Bohm criterion for cold ions: a two-term sheath you can solve by hand

A hydrogen plasma for wafer surface cleaning meets the wafer through a charged sheath. How fast must the ions enter it? Take a model plasma in which H₃⁺ is the sole ion species, and try each prediction before reading on.

1. Premises and scales

The x axis points from the plasma to the wafer. The potential φ is zero at the plasma side and falls monotonically towards the wafer. Far on the plasma side the field vanishes and both densities equal n_s. The sheath is steady, planar, collisionless and source-free. The ions are singly charged and cold: at each position they share one speed, which is u_s at entry. The electrons follow the Boltzmann relation at temperature Te, expressed in volts.

Define

u_B = √(e Te/M),  λ = √(ε₀ Te/(e n_s)),
m = u_s/u_B,  χ = −φ/Te,  ξ = x/λ.

The ion mass is M = 3.023 amu. With an assumed Te of 3 V and an assumed n_s of 10¹⁶ m⁻³, u_B is 9.79 km/s and λ is 129 µm.

Pause and predict: as χ grows from zero, which densities fall?

Both do. Energy conservation gives u² = u_s² + 2u_B²χ, and flux conservation gives n_i u = n_s u_s. Hence

n_i/n_s = (1 + 2χ/m²)^(−1/2),  n_e/n_s = exp(−χ).

Poisson's equation becomes, with primes for d/dξ,

χ″ = (1 + 2χ/m²)^(−1/2) − exp(−χ).  (A)

2. Shrink the charge to two basis functions

Expand the right side of (A) about χ = 0 and keep the functions χ and χ²:

χ″ = aχ + bχ²,  (B)
a = 1 − 1/m²,  b = (3/m⁴ − 1)/2.

Pause and predict: could you drop χ² as well?

Not if the case m = 1 is to be included. There a = 0, so the linear model reads χ″ = 0. A vanishing field on the plasma side then leaves χ = 0 everywhere, and there is no sheath. With both terms, b = 1 at m = 1 and the charge is positive. Two terms are thus the smallest truncation of this expansion that covers the threshold itself.

Multiply (B) by χ′ and integrate from the plasma side, where χ and χ′ vanish:

χ′² = aχ² + (2b/3)χ³.  (C)

The left side is a square, so the right side must not be negative.

3. Try a slow stream

Let m = 0.8, an entry speed of 7.83 km/s. Then a = −0.562 and b = 3.16.

Pause and predict: what sign does the right side of (C) have when χ is small?

It is negative, because the χ² term dominates the χ³ term as χ → 0. More precisely, it is negative for

0 < χ < −3a/(2b) = 0.267.

At χ = 0.1, for example, (C) demands χ′² = −0.00352, which no real slope satisfies. A continuous potential that leaves χ = 0 must pass through this interval, so the sheath cannot join the plasma. The same argument excludes every m < 1, since then a < 0 and b > 0.

4. Try the threshold

Let m = 1. Equation (C) becomes χ′² = (2/3)χ³.

Pause and predict: does the solution approach the plasma exponentially or as a power?

As a power. Let s be the distance, in units of λ, measured back towards the plasma from the point where the solution would diverge. Then

χ = 6/s².

To check it, differentiate twice: χ″ = 36/s⁴ = χ². The wafer sits at some s_w > 0, where χ_w = 6/s_w². Any positive wall value χ_w can be reached by choosing s_w. Towards the plasma, s grows without bound, and both χ and its slope vanish. Entry at u_B is therefore allowed.

5. Try a fast stream

For 1 < m⁴ < 3 both a and b are positive, and (B) has the solution

χ = (3a/(2b)) / sinh²(√a s/2).

It rises monotonically towards the wafer. For large s it decays towards the plasma as exp(−√a s), so the decay length is λ/√a.

Let m = 1.2, an entry speed of 11.7 km/s. Then a = 0.306, b = 0.223, and the decay length is 233 µm.

Pause and predict: for m⁴ > 3, b turns negative. Does the joining fail?

No. Near χ = 0 the positive term aχ² still decides the sign of (C). The negative b instead limits the monotonic rise in the two-term model to χ ≤ 3a/(2|b|). At m⁴ = 3, b vanishes and χ is a growing exponential. So the two-term model joins the plasma exactly when m ≥ 1.

6. Compare with the full equation

Now restore every power of χ. Integrating (A) in the same way gives

χ′² = 2G(χ),
G = m²[√(1 + 2χ/m²) − 1] + exp(−χ) − 1.  (D)

Pause and predict: will the threshold move?

It will not. For small χ, G = aχ²/2 + bχ³/3 plus higher powers. If m < 1, a is negative, so G is negative close to χ = 0 and joining is impossible. This proves the general statement that joining requires

u_s ≥ u_B = √(e Te/M).

The condition is also sufficient under the stated premises. For m ≥ 1 and χ > 0,

G′ = (1 + 2χ/m²)^(−1/2) − exp(−χ) ≥ (1 + 2χ)^(−1/2) − exp(−χ) > 0,

because exp(2χ) > 1 + 2χ. Since G(0) = 0, G is positive for every χ > 0, and the potential can fall monotonically to any negative wall value. Near χ = 0 the slope is proportional to χ for m > 1 and to χ^(3/2) for m = 1, to leading order. Either way the plasma side lies at infinite distance on the scale λ, as the premises require.

The curve for the slow stream dips below zero as soon as χ leaves zero and becomes positive only later, while the threshold and fast streams stay above zero for every plotted χ > 0. The curves show χ′² = 2G(χ) from the full equation (D), with m held at 0.8, 1 and 1.2.

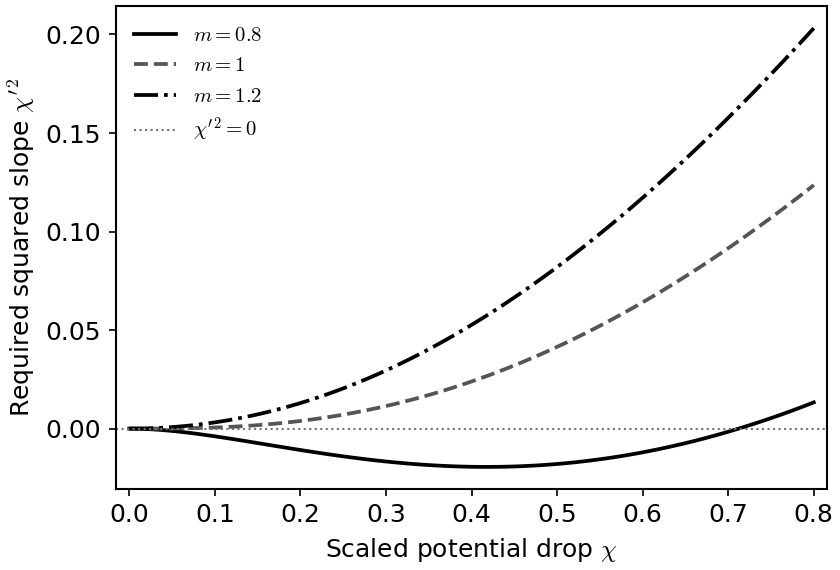

The threshold agrees, but the profiles differ:

• Slow stream, m = 0.8. At χ = 0.1 the full equation demands χ′² = −0.00390, against −0.00352 in the two-term model. Its right side returns to zero at χ = 0.712, against 0.267.

• Threshold stream, m = 1. Between χ = 0.01 and χ = 0.04 the full equation gives a distance of 1.60 mm, and the two-term model gives 1.58 mm. The full distance is larger by 1.7 percent.

The terms beyond χ² reshape the sheath. They leave the criterion unchanged because the sign of a decides every case except m = 1, and the positive b decides that one.

7. Check yourself

H₃⁺ ions enter with a kinetic energy of 1 eV at the same Te. Can this sheath join the plasma?

Predict first, then square the criterion and multiply by M/2:

M u_s²/2 ≥ e Te/2.

The required energy is 1.50 eV. The proposed stream has m² = 0.667, which is below 1, so the answer is no. The mass has dropped out of the energy condition, although it remains in the speed u_B.